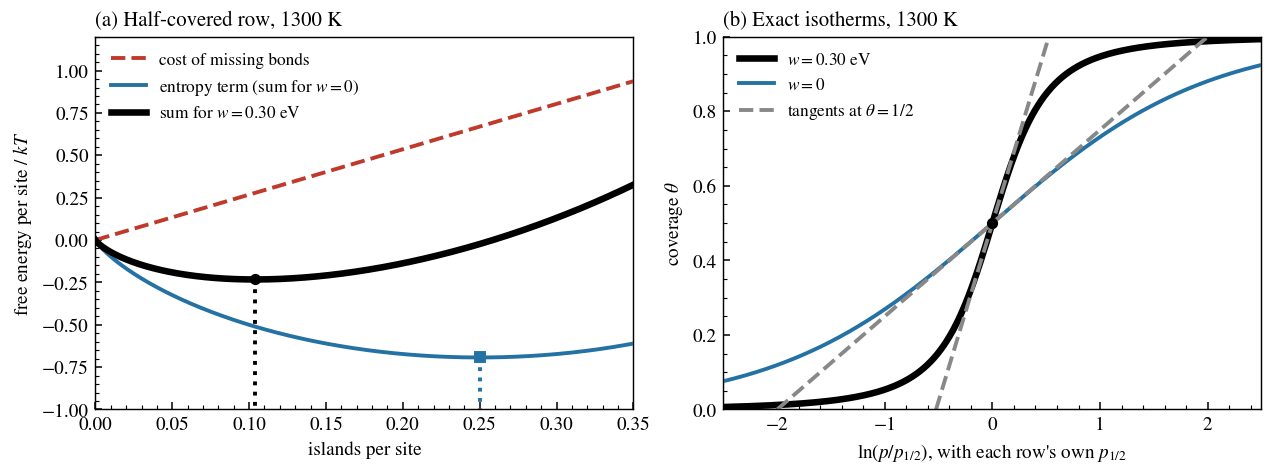

**1. Atoms adsorb on a long, straight step, modelled as a lattice row in which occupied neighbours attract with a model energy $w=0.30$ eV. How long is an average island at half coverage?**

Divide the filled fraction, ½, by the islands per site, read below the black dot in (a). The mean length $\ell$ is nearly five sites. An image of the row would give it by counting.

**2. How sharply does the coverage $\theta$ respond to the pressure $p$?**

This needs no image of islands, only the total adsorbed amount, as a fraction of a full row's, at a series of known pressures. In (b), the steep tangent climbs from empty to full over about 1.05 in $\ln p$. The midpoint slope is therefore $\sigma=d\theta/d\ln p\approx0.95$.

**3. Can the count predict the slope without knowing $w$?**

Yes. At the minimum in (a), the slopes of bond cost and entropy term cancel, which gives $\ell-1=e^{w/2kT}$. The exact isotherm has $\sigma=e^{w/2kT}/4$. Eliminating $w$,

$$\sigma=\frac{\ell-1}{4}.$$

The blue curves obey it too: their square gives $\ell=2$, and their tangent has slope ¼.

**4. Suppose careful measurements violate this relation. What has been learned?**

Refitting $w$ cannot help, since it has cancelled. Something outside the model matters: attraction beyond nearest neighbours, short step segments, or a row not yet in equilibrium. The mismatch alone doesn't say which.